# Large-distance form of the lattice Green function in three dimensions

## Premises and conventions

**Model.** One orthonormal orbital $|\mathbf R\rangle$ sits on each site of a Bravais lattice with cell volume $\Omega$. The band $E(\mathbf k)$ is a smooth periodic function. The retarded Green function is

$$G(\mathbf R)=\langle \mathbf R|(E+i0-H)^{-1}|\mathbf 0\rangle=\Omega\int_{BZ}\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf R}}{E+i0-E(\mathbf k)} .$$

Here $\mathbf R=R\,\mathbf n$ with $\mathbf n$ a fixed unit vector, and $R\to\infty$ through lattice vectors. Gradients are taken with respect to $\mathbf k$, so $\nabla E$ is $\hbar$ times the velocity.

**Conditions inside the band.** The energy $E$ is fixed, $\nabla E\neq0$ everywhere on the surface $S:\ E(\mathbf k)=E$, and the Gaussian curvature $K$ of $S$ is nonzero wherever $\nabla E$ is parallel or antiparallel to $\mathbf n$. Such points are then isolated, and on the compact Brillouin zone their number is finite.

**Simple cubic case.** With lattice constant $a$, $\Omega=a^3$ and nearest-neighbour matrix element $-t$, $t>0$,

$$E(\mathbf k)=-2t(\cos k_xa+\cos k_ya+\cos k_za).$$

**To show.** Inside the band,

$$G(\mathbf R)\simeq-\frac{\Omega}{2\pi R}\sum_j\frac{e^{i\mathbf k_j\cdot\mathbf R+i\varphi_j}}{|\nabla E|_j\sqrt{|K_j|}},$$

where $j$ runs over the points of $S$ with $\nabla E$ along $+\mathbf R$, and $\varphi_j$ follows from the signs of the principal curvatures. Just below the lower edge $E_{\rm edge}=-6t$ of the simple cubic band,

$$G(\mathbf R)\simeq-\frac{a\,e^{-\kappa R}}{4\pi tR},\qquad \kappa a=\sqrt{\frac{E_{\rm edge}-E}{t}} .$$

## Step 1. Which wave vectors matter

Split the integrand with a smooth periodic partition of unity into small patches, each with a window $\chi(\mathbf k)$. Since $\mathbf R$ is a lattice vector, $e^{i\mathbf k\cdot\mathbf R}$ is periodic too, and the zone boundary contributes no end terms.

1. *Patches away from $S$.* The factor multiplying $e^{i\mathbf k\cdot\mathbf R}$ is smooth. Repeated integration by parts makes the contribution smaller than any power of $1/R$.
2. *Patches on $S$ where $\nabla E$ is not collinear with $\mathbf n$.* The quantities $u=\mathbf k\cdot\mathbf n$ and $\varepsilon=E(\mathbf k)$ have independent gradients, so they serve as two of three local coordinates. Integration over $\varepsilon$ and the third coordinate, with the factor $1/(E+i0-\varepsilon)$, leaves a smooth function of $u$ with compact support. Its Fourier integral with $e^{iRu}$ again falls faster than any power.

There remain the patches around points of $S$ where $\nabla E=\pm|\nabla E|\,\mathbf n$.

## Step 2. Integration along $\mathbf R$

In such a patch write $\mathbf k=\mathbf q+h\,\mathbf n$ with $\mathbf q\perp\mathbf n$. The surface is $h=h_E(\mathbf q)$, and

$$E(\mathbf q,h)-E=(h-h_E)\,w(\mathbf q,h),\qquad w(\mathbf q,h_E)=\partial E/\partial h,$$

with $w$ smooth and of one sign in the patch.

**Case $w>0$.** Dividing by $w$ keeps the sign of $i0$, so the $h$ integral is

$$J=\int dh\,\frac{F(h)\,e^{iRh}}{h_E-h+i0},\qquad F=\chi/w .$$

Insert $1/(x+i0)=-i\int_0^\infty ds\,e^{isx}$ and define $\hat F(u)=\int dh\,F(h)e^{-iuh}$. With $u=s-R$,

$$J=-i\int_0^\infty ds\,e^{ish_E}\hat F(s-R)=-i\,e^{iRh_E}\int_{-R}^{\infty}du\,e^{iuh_E}\hat F(u).$$

Because $F$ is smooth with compact support, $\hat F$ decreases faster than any power. The lower limit may be moved to $-\infty$ with an error of that kind, and Fourier inversion gives

$$J=-2\pi i\,F(h_E)\,e^{iRh_E}.$$

**Case $w<0$.** Now $i0$ changes sign. With $1/(x-i0)=i\int_0^\infty ds\,e^{-isx}$ the integral contains $\hat F(-s-R)$ with $s\ge0$, whose argument never comes nearer to zero than $R$. The contribution is smaller than any power of $1/R$.

Hence the contributing points have $\nabla E$ along $+\mathbf R$. Each gives

$$G_j=-\frac{i\,\Omega}{(2\pi)^2}\int d^2q\,\frac{\chi\,e^{iRh_E(\mathbf q)}}{\partial E/\partial h}.$$

## Step 3. Integration across $\mathbf R$

Differentiate $E(\mathbf q,h_E(\mathbf q))=E$ once:

$$\nabla_{\mathbf q}h_E=-\frac{\nabla_{\mathbf q}E}{\partial E/\partial h}.$$

This vanishes at $\mathbf k_j$, where the phase is therefore stationary. Along the principal axes, with $\mathbf q$ measured from $\mathbf k_j$,

$$h_E=\mathbf k_j\cdot\mathbf n+\tfrac12(\lambda_1q_1^2+\lambda_2q_2^2)+\dots$$

The tangent plane is perpendicular to $\mathbf n$ there, so $\lambda_1,\lambda_2$ are the principal curvatures and $K_j=\lambda_1\lambda_2$. The Fresnel integral is

$$\int_{-\infty}^{\infty}dq\,e^{iR\lambda q^2/2}=\sqrt{\frac{2\pi}{R|\lambda|}}\;e^{i\pi\,\mathrm{sgn}(\lambda)/4}.$$

The stationary-phase theorem, applicable since $K_j\ne0$, then gives to leading order in $1/R$

$$G_j\simeq-\frac{i\,\Omega}{(2\pi)^2}\,\frac{1}{|\nabla E|_j}\,\frac{2\pi}{R\sqrt{|K_j|}}\,e^{i\mathbf k_j\cdot\mathbf R+i\pi\sigma_j/4},\qquad \sigma_j=\mathrm{sgn}\lambda_1+\mathrm{sgn}\lambda_2 .$$

Writing $-i\,e^{i\pi\sigma_j/4}=-e^{i\varphi_j}$ yields the stated sum, with

$$\varphi_j=\frac{\pi}{2}+\frac{\pi}{4}\sigma_j .$$

| Shape of $S$ at $\mathbf k_j$, seen along $+\mathbf R$ | $\sigma_j$ | $\varphi_j$ |
|---|---|---|
| cap, $\lambda_1,\lambda_2<0$ | $-2$ | $0$ |
| saddle, $\lambda_1\lambda_2<0$ | $0$ | $\pi/2$ |
| bowl, $\lambda_1,\lambda_2>0$ | $2$ | $\pi$ |

## Step 4. Curvature for the simple cubic band

Differentiate $E(\mathbf q,h_E(\mathbf q))=E$ twice at $\mathbf k_j$, where the first derivatives of $h_E$ vanish:

$$\frac{\partial^2h_E}{\partial q_\alpha\partial q_\beta}=-\frac{1}{|\nabla E|}\frac{\partial^2E}{\partial q_\alpha\partial q_\beta}.$$

So $K_j$ is the determinant of the Hessian of $E$ restricted to the tangent plane, divided by $|\nabla E|^2$.

Write $s_i=\sin k_ia$, $c_i=\cos k_ia$ and $s^2=s_x^2+s_y^2+s_z^2$. Then $\nabla E=2ta\,(s_x,s_y,s_z)$, the Hessian is $2ta^2\,\mathrm{diag}(c_x,c_y,c_z)$, and $\mathbf n=(s_x,s_y,s_z)/s$. The determinant of a diagonal matrix restricted to the plane perpendicular to $\mathbf n$ is its cofactor matrix taken between $\mathbf n$ and $\mathbf n$. Therefore

$$K=\frac{a^2D}{s^4},\qquad D=s_x^2c_yc_z+s_y^2c_zc_x+s_z^2c_xc_y,$$

$$|\nabla E|\sqrt{|K|}=\frac{2ta^2\sqrt{|D|}}{s}.$$

## Step 5. Just below the lower edge

Here the limit is $\kappa a\to0$ and $R\to\infty$ at fixed $\kappa R$. Near $\mathbf k=0$ the band is $E(\mathbf k)=-6t+ta^2k^2+O(k^4)$, so

$$E-E(\mathbf k)=-P+w,\qquad P=ta^2(k^2+\kappa^2),\qquad w=O(k^4).$$

This $w$ is a new function, unrelated to the one in Step 2. Take a window $\chi$ equal to 1 near $\mathbf k=0$.

* *Outside the window*, $1/(E-E(\mathbf k))$ is smooth uniformly in $\kappa$, and its contribution is smaller than any power of $1/R$.
* *Inside the window*, replacing $1/(E-E(\mathbf k))$ by $-1/P$ changes the integrand by
$$\frac{1}{-P+w}+\frac1P=\frac{w}{P(w-P)} .$$
Both $P$ and $|w-P|$ are bounded below by a constant times $k^2+\kappa^2$. The second derivatives of this change are thus bounded by a constant times $1/k^2$, which is integrable in three dimensions. Two integrations by parts bound the contribution by a constant times $R^{-2}$, uniformly in $\kappa$.
* *Removing the window from $-1/P$* and integrating over all $\mathbf k$ adds a smooth function whose derivatives of second and higher order are integrable. This term is also smaller than any power of $1/R$.

The remaining integral follows by inversion of the transform

$$\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\frac{e^{-\kappa r}}{4\pi r}=\frac1k\int_0^\infty dr\,e^{-\kappa r}\sin kr=\frac{1}{k^2+\kappa^2}.$$

Hence

$$G(\mathbf R)\simeq-\frac{a^3}{ta^2}\int\frac{d^3k}{(2\pi)^3}\frac{e^{i\mathbf k\cdot\mathbf R}}{k^2+\kappa^2}=-\frac{a\,e^{-\kappa R}}{4\pi tR}.$$

At fixed $\kappa R$ this is of order $1/R$, while the correction is at most of order $1/R^2$. This proves the edge formula.

## Step 6. The range $|E|<2t$ along a cube axis

The gradient vanishes where all three sines vanish. The energies there are $\pm6t$ and $\pm2t$, so $\nabla E\neq0$ on $S$ for $|E|<2t$.

Let $\mathbf R=na\,\hat{\mathbf x}$ with $n$ a positive integer. Collinearity requires $s_y=s_z=0$, hence $c_y,c_z=\pm1$, and the energy condition becomes

$$c_x=-\frac{E}{2t}-c_y-c_z .$$

* For $c_y=c_z=1$ the right side is below $-1$: no solution.
* For $c_y=c_z=-1$ it exceeds $1$: no solution.
* For $c_y=-c_z$ it equals $-E/2t$, which lies between $-1$ and $1$.

The condition $\nabla E$ along $+\hat{\mathbf x}$ selects $s_x>0$. Two points remain,

$$\mathbf k_1=(k_0,0,\pi/a),\qquad \mathbf k_2=(k_0,\pi/a,0),\qquad k_0a=\theta_0=\arccos\!\left(-\frac{E}{2t}\right).$$

At both, $D=-s_x^2$. Thus $K=-a^2/\sin^2\theta_0<0$: both are saddles, with $\varphi=\pi/2$ and $|\nabla E|\sqrt{|K|}=2ta^2$. Both phases $\mathbf k_j\cdot\mathbf R$ equal $n\theta_0$, so the contributions add:

$$G(na\,\hat{\mathbf x})\simeq-2\,\frac{a^3}{2\pi R}\,\frac{i\,e^{in\theta_0}}{2ta^2}=-\frac{i\,e^{in\theta_0}}{2\pi t\,n}.$$

## Step 7. A one-dimensional integral for finite $n$

For fixed $k_y,k_z$ the $k_x$ integral is the Green function of a chain at energy $\omega=E+2t(c_y+c_z)$. Put $\omega=-2t\cos\theta$ with $\mathrm{Im}\,\theta>0$ for $\omega+i0$. Then

$$g_n(\omega)=-\frac{i\,e^{in\theta}}{2t\sin\theta},\qquad n\ge0,$$

extended by $g_{-n}=g_n$, decays with $n$ and solves $\omega g_n+t(g_{n+1}+g_{n-1})=\delta_{n0}$. At $n=0$ the left side is $-i(-2t\cos\theta+2te^{i\theta})/(2t\sin\theta)=1$.

The transverse energy $\varepsilon=-2t(c_y+c_z)=-4t\cos u\cos v$, with $u,v=(k_y\pm k_z)a/2$, has a density $\rho_2(\varepsilon)$. Integrating the delta function over $u$ gives

$$\rho_2(\varepsilon)=\frac{2}{\pi^2}\int\frac{dv}{\sqrt{16t^2\cos^2v-\varepsilon^2}}=\frac{\mathcal K(m)}{2\pi^2t},\qquad m=1-\left(\frac{\varepsilon}{4t}\right)^2,$$

where $v$ runs from 0 to the zero of the root. The substitution $\sin v=\sqrt m\sin\phi$ produces the complete elliptic integral $\mathcal K(m)=\int_0^{\pi/2}d\phi\,(1-m\sin^2\phi)^{-1/2}$.

Now change variable from $\varepsilon$ to $\theta$ through $\varepsilon=E+2t\cos\theta$. The factor $\sin\theta$ cancels. The chain's band is $0<\theta<\pi$; below it $\theta=i\mu$, above it $\theta=\pi+i\mu$. For $|E|<2t$,

$$G=-i\int_0^\pi d\theta\,\rho_2(E+2t\cos\theta)\,e^{in\theta}-\int_0^{\mu_1}d\mu\,\rho_2(E+2t\cosh\mu)\,e^{-n\mu}+(-1)^n\int_0^{\mu_2}d\mu\,\rho_2(E-2t\cosh\mu)\,e^{-n\mu},$$

with $\cosh\mu_1=(4t-E)/2t$ and $\cosh\mu_2=(4t+E)/2t$. No large-distance step enters this formula.

## Numerical illustration

Take a model crystal with assumed hopping $t=$ 0.5 eV and assumed lattice constant $a=$ 0.3 nm. The energy is $E=$ 0.3 eV from the band centre, so $|E|<2t$. The separation is $n=$ 12 sites along a cube axis, $R=$ 3.60 nm.

1. **Wave number.** $\theta_0=\arccos(-E/2t)=$ 1.875 rad, hence $k_0=$ 6.25 nm$^{-1}$.
2. **Gradient and curvature at both saddles.** $|\nabla E|=2ta\sin\theta_0=$ 0.286 eV nm and $K=-a^2/\sin^2\theta_0=$ −0.0989 nm$^2$.
3. **Magnitude.** The two equal terms give $|G|\simeq1/(2\pi tn)=$ 0.0265 eV$^{-1}$.
4. **Phase.** From $-ie^{in\theta_0}=\sin n\theta_0-i\cos n\theta_0$,

   $\mathrm{Re}\,G\simeq$ −0.0131 eV$^{-1}$ and $\mathrm{Im}\,G\simeq$ 0.0231 eV$^{-1}$.
5. **Comparison.** Numerical integration of the formula in Step 7 gives

   $\mathrm{Re}\,G=$ −0.0130 eV$^{-1}$ and $\mathrm{Im}\,G=$ 0.0231 eV$^{-1}$.

   The modulus of the difference between the two complex values, divided by the modulus of the integrated one, is 8.1 × 10⁻⁴.

Does the large-distance form already describe the energy dependence at a separation of only three sites? The imaginary part of $G$ is plotted against $E$ for $n=3$ along a cube axis with $t=$ 0.5 eV, once from the integral of Step 7 and once from the large-distance form. The two curves nearly coincide over the plotted range and share the same oscillation with energy.

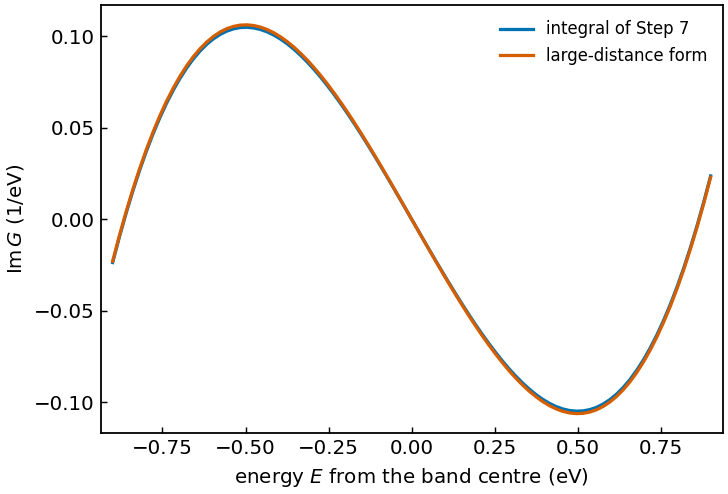

